## Triple point of Cu, Cu₂O and Cu²⁺ in the potential–pH diagram

In a bath from which cuprous oxide is to be deposited, the oxide competes with copper metal at low potential and with dissolved cupric ions at high potential. At fixed temperature and fixed cupric activity, the three boundaries between these states are straight lines in the potential–pH plane. They meet at one point, whose pH is the lower limit of the oxide's stability field. This section derives the point, the field and their dependence on the cupric activity.

### Premises and conventions

1. The temperature $T$ is uniform and the pressure is the standard pressure. Copper and Cu₂O are pure, stoichiometric bulk solids, so each has unit activity. Water is also assigned unit activity.
2. The free cupric ion has the dimensionless activity $a$, and the hydrogen ion in the bath has the activity $a_{\mathrm H}$, with $\mathrm{pH}=-\log_{10}a_{\mathrm H}$. The value of $a$ is the same at every pH and potential of the diagram.
3. The competing states of copper are the metal, Cu₂O and dissolved Cu(II) in equilibrium with Cu²⁺ at activity $a$. No other solid and no dissolved Cu(I) species is admitted.
4. Electrode potentials $E$ are measured against the standard hydrogen electrode (SHE) at the same temperature, with the liquid-junction potential set to zero. All half-reactions are written as reductions.
5. The standard potentials at temperature $T$ are
   - $E_1^\circ=E^\circ(\mathrm{Cu^{2+}/Cu})$,
   - $E_2^\circ=E^\circ(\mathrm{Cu_2O/Cu})$, where the standard state of the second couple has $a_{\mathrm H}=1$.

The abbreviation

$$
b=\frac{RT\ln 10}{F}>0
$$

is the potential that corresponds to one decade of activity for one electron.

Premise 3 covers a bath in which ligands bind most of the copper. Let a cupric complex be in equilibrium with the free ion and with ligands L:

$$
\mathrm{CuL}_m\rightleftharpoons \mathrm{Cu^{2+}}+m\,\mathrm L ,\qquad \Delta_rG=0 ,
$$

with charges on L and the complex omitted. Adding this reaction to any reaction that consumes Cu²⁺ replaces the free ion by the complex and adds zero to the reaction Gibbs energy. The boundaries therefore depend on the dissolved cupric copper through the free activity $a$, whatever the total concentration that maintains it.

### Criterion for a reduction at a held potential

Consider a reduction that consumes $n$ electrons. Coupled to the SHE, it forms a complete cell reaction with Gibbs energy $\Delta_rG$, evaluated at the activities present. Per mole of reaction, a charge $-nF$ passes through the external source from the SHE, at potential zero, to the working electrode, at potential $E$.

The source does the work $-nFE$ in moving this charge, so its own free energy changes by $+nFE$. The total free-energy change of cell and source is

$$
\Delta_r\Omega=\Delta_rG+nFE .
$$

The reduction is spontaneous if $\Delta_r\Omega<0$, and it is at equilibrium if $\Delta_r\Omega=0$. The equilibrium potential is thus

$$
E_{\mathrm{eq}}=-\frac{\Delta_rG}{nF},
\qquad\text{so that}\qquad
\Delta_r\Omega=nF\,(E-E_{\mathrm{eq}}).
$$

Reduction is spontaneous below $E_{\mathrm{eq}}$, and the reverse oxidation is spontaneous above it.

With $\Delta_rG=-nFE^\circ+RT\ln Q$, where $Q$ is the reaction quotient, this gives the Nernst equation:

$$
E_{\mathrm{eq}}=E^\circ-\frac{RT}{nF}\ln Q .
$$

Hydrogen gas and hydrogen ions inside the SHE have unit activity and contribute no factor to $Q$. Hydrogen ions in the bath do contribute.

### The three boundary lines

**Metal and cupric ion.** The half-reaction is

$$
\mathrm{Cu^{2+}+2e^-\rightleftharpoons Cu},\qquad n=2,\qquad Q_1=\frac1a .
$$

Its equilibrium potential is

$$
E_1=E_1^\circ+\frac{RT}{2F}\ln a
=E_1^\circ+\frac b2\log_{10}a .
$$

No hydrogen ion takes part, so this line is horizontal in the diagram.

**Metal and cuprous oxide.** The half-reaction is

$$
\mathrm{Cu_2O+2H^++2e^-\rightleftharpoons 2Cu+H_2O},\qquad n=2,\qquad Q_2=\frac1{a_{\mathrm H}^2}.
$$

Since $\ln Q_2=-2\ln a_{\mathrm H}=2\ln(10)\,\mathrm{pH}$,

$$
E_2=E_2^\circ-\frac{RT}{2F}\,2\ln(10)\,\mathrm{pH}
=E_2^\circ-b\,\mathrm{pH}.
$$

This line falls by $b$ per pH unit and does not contain $a$.

**Cuprous oxide and cupric ion.** Twice the first half-reaction minus the second is

$$
\mathrm{2Cu^{2+}+H_2O+2e^-\rightleftharpoons Cu_2O+2H^+}.
$$

The metal cancels, and $4-2=2$ electrons remain. Gibbs energies combine with the same coefficients as the reactions:

$$
\Delta_rG_3=2\Delta_rG_1-\Delta_rG_2 .
$$

Substitution of $\Delta_rG_i=-2FE_i$ for all three reactions gives

$$
-2FE_3=-4FE_1+2FE_2
\quad\Longrightarrow\quad
E_3=2E_1-E_2 .
$$

With the two expressions already found, this becomes

$$
E_3=2E_1^\circ-E_2^\circ+b\log_{10}a+b\,\mathrm{pH}.
$$

The third line rises by $b$ per pH unit. Its standard potential, $2E_1^\circ-E_2^\circ$, is fixed by the other two and is not an independent datum.

### The common point

The relation $E_3=2E_1-E_2$ can be written as

$$
E_1=\frac{E_2+E_3}{2}.
$$

At every pH, the horizontal line lies midway between the other two. Wherever $E_1=E_2$, it follows that $E_3=2E_1-E_1=E_1$. The third line therefore passes through the intersection of the first two.

To locate that intersection, set $E_1=E_2$:

$$
E_1^\circ+\frac b2\log_{10}a=E_2^\circ-b\,\mathrm{pH}^* .
$$

Solving for the pH gives

$$
\boxed{\;
\mathrm{pH}^*=\frac{F\,(E_2^\circ-E_1^\circ)}{RT\ln10}-\frac12\log_{10}a
\;}
$$

The potential of the point follows from the horizontal line:

$$
E^*=E_1^\circ+\frac{RT\ln10}{2F}\log_{10}a .
$$

The slopes $0$, $-b$ and $+b$ are different because $b>0$. Two lines of different slope have one intersection, so the triple point is unique at given $T$ and $a$.

### Stability field of the oxide

An intersection of lines does not by itself show which state is stable on each side. For that, the free energies of the three states are compared per mole of copper atoms, with the metal as zero. Water, hydrogen ions and electrons are exchanged with reservoirs at fixed activity and potential.

Oxidation of the metal to the cupric ion is the reverse of the first half-reaction. Its free-energy change is

$$
g_{\mathrm{ion}}=2F(E_1-E).
$$

Oxidation of one mole of copper atoms to the oxide is half the reverse of the second half-reaction:

$$
\mathrm{Cu+\tfrac12H_2O\rightarrow\tfrac12Cu_2O+H^++e^-},
\qquad
g_{\mathrm{ox}}=F(E_2-E).
$$

The metal has $g_{\mathrm{met}}=0$. The stable state at a point $(\mathrm{pH},E)$ is the one with the lowest $g$.

The oxide lies below the metal if $g_{\mathrm{ox}}<0$, that is, if $E>E_2$. It lies below the ion if

$$
F(E_2-E)<2F(E_1-E)
\quad\Longleftrightarrow\quad
E<2E_1-E_2=E_3 .
$$

The oxide is thus the stable state in the interval

$$
E_2<E<E_3 .
$$

This interval is non-empty if and only if $E_3>E_2$. Its signed width is

$$
E_3-E_2=2(E_1-E_2).
$$

From the equations of the first two lines,

$$
E_1-E_2
=E_1^\circ-E_2^\circ+\frac b2\log_{10}a+b\,\mathrm{pH}
=b\,(\mathrm{pH}-\mathrm{pH}^*),
$$

and therefore

$$
E_3-E_2=2b\,(\mathrm{pH}-\mathrm{pH}^*) .
$$

Three cases follow.

- **For $\mathrm{pH}>\mathrm{pH}^*$**, the order is $E_2<E_1<E_3$. The metal is stable below $E_2$, the oxide between $E_2$ and $E_3$, and the cupric ion above $E_3$. The line $E_1$ lies inside the oxide field, where the equilibrium between metal and ion is metastable.
- **For $\mathrm{pH}=\mathrm{pH}^*$**, the three potentials coincide. At $E=E^*$, all three values of $g$ are zero and the three states coexist.
- **For $\mathrm{pH}<\mathrm{pH}^*$**, the order is $E_3<E_1<E_2$. No potential satisfies both conditions for the oxide. The metal is stable below $E_1$ and the cupric ion above it.

Under the stated premises, cuprous oxide has a stability field above $\mathrm{pH}^*$ and none below it. The field is a wedge with its apex at $(\mathrm{pH}^*,E^*)$, and it opens by $2b$ in potential per pH unit.

### The same limit from disproportionation

Subtracting the first half-reaction from the second cancels the electrons:

$$
\mathrm{Cu_2O+2H^+\rightleftharpoons Cu+Cu^{2+}+H_2O}.
$$

This reaction exchanges no charge with the external source, so its direction does not depend on $E$. Its Gibbs energy is

$$
\Delta_rG_{\mathrm d}=\Delta_rG_2-\Delta_rG_1
=2F(E_1-E_2)
=2RT\ln(10)\,(\mathrm{pH}-\mathrm{pH}^*) .
$$

Above $\mathrm{pH}^*$ this energy is positive, and the oxide does not disproportionate spontaneously. Below $\mathrm{pH}^*$ it is negative, and the oxide is unstable towards metal and cupric ion at every electrode potential. The vanishing of the oxide field is therefore the onset of disproportionation.

The equilibrium constant gives an independent route to the boxed result. The standard Gibbs energy is $-2F(E_2^\circ-E_1^\circ)$, and hence

$$
K_{\mathrm d}=\frac{a}{a_{\mathrm H}^2}
=\exp\!\left[\frac{2F(E_2^\circ-E_1^\circ)}{RT}\right].
$$

Taking the decadic logarithm gives

$$
\log_{10}a+2\,\mathrm{pH}^*=\frac{2F(E_2^\circ-E_1^\circ)}{RT\ln10},
$$

which is the boxed equation after division by two.

### Dependence on the cupric activity

At fixed temperature, differentiation gives

$$
\frac{d\,\mathrm{pH}^*}{d\log_{10}a}=-\frac12,
\qquad
\frac{dE^*}{d\log_{10}a}=\frac b2 .
$$

Lowering the free activity by two decades moves the triple point up by one pH unit and down in potential by $b$. Elimination of $a$ gives $E^*=E_2^\circ-b\,\mathrm{pH}^*$. The point slides along the boundary between metal and oxide, which does not itself move.

The condition $\mathrm{pH}>\mathrm{pH}^*$ can also be solved for the activity. At a given pH, the oxide has a field if

$$
a>a_{\min}=10^{\,2(E_2^\circ-E_1^\circ)/b-2\,\mathrm{pH}} .
$$

Each increase of the pH by one unit lowers this threshold by a factor of 100. Complexation that lowers $a$ at fixed pH narrows the oxide field, because it lowers $E_3$ by $b$ per decade while leaving $E_2$ unchanged.

### Numerical illustration: a bath for cuprous oxide deposition

Consider a model bath at 298.15 K with a free cupric activity of 10⁻⁸. The standard potentials are assumed to be $E_1^\circ=$ 0.34 V and $E_2^\circ=$ 0.47 V against the SHE. The results below belong to this model.

The potential per decade is $b=$ 59.16 mV. The term with the standard potentials contributes 2.20 to $\mathrm{pH}^*$, and the activity term contributes 4.00. The triple point lies at

$$
\mathrm{pH}^*=\frac{E_2^\circ-E_1^\circ}{b}-\frac12\log_{10}a ,
$$

which equals 6.20, and at $E^*=$ 0.103 V.

Two bath pH values, one on each side of the triple point, give the following boundary potentials against the SHE.

| Quantity | pH 5.5 | pH 7.5 |
|---|---:|---:|
| $E_2$, Cu₂O/Cu (V) | 0.145 | 0.026 |
| $E_1$, Cu²⁺/Cu (V) | 0.103 | 0.103 |
| $E_3$, Cu²⁺/Cu₂O (V) | 0.062 | 0.180 |
| $E_3-E_2$ (V) | -0.083 | 0.154 |
| $\Delta_rG_{\mathrm d}$ (kJ/mol) | -8.0 | 14.9 |

At pH 5.5, $E_3$ lies below $E_2$ and the disproportionation energy is negative, so the oxide has no stability field. At pH 7.5, the oxide is stable between 0.026 V and 0.180 V, a window of 154 mV. At this pH the threshold activity is $a_{\min}=$ 2.5 × 10⁻¹¹, which is below the activity of the bath, as the existence of the window requires.

Below $\mathrm{pH}^*$ the line $E_3$ runs under $E_2$, whereas above $\mathrm{pH}^*$ it runs over $E_2$, and the wedge that opens between them is the stability field of the oxide. The plot shows the three boundary potentials of the model bath against pH, at 298.15 K and a free cupric activity of 10⁻⁸, with $E_1^\circ=$ 0.34 V and $E_2^\circ=$ 0.47 V. The horizontal line $E_1$ passes through the crossing point and stays midway between the other two.

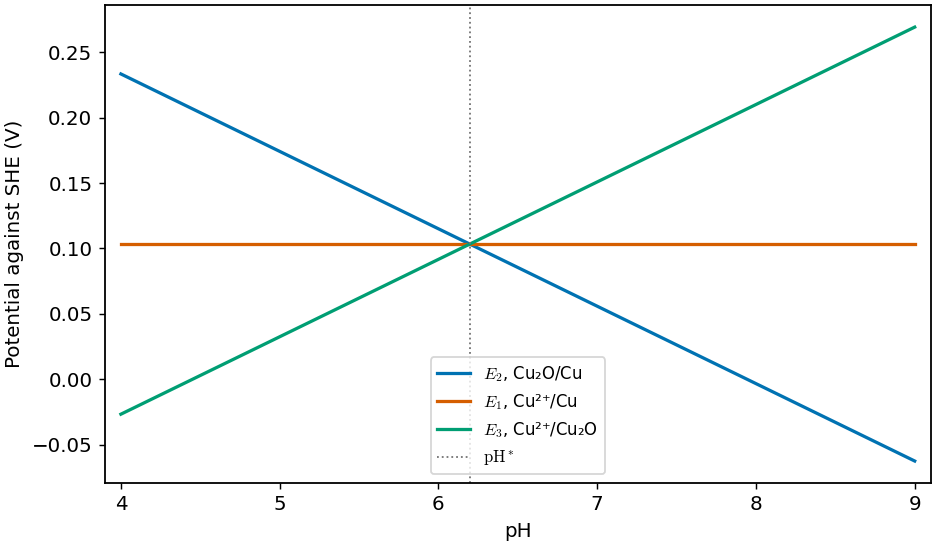

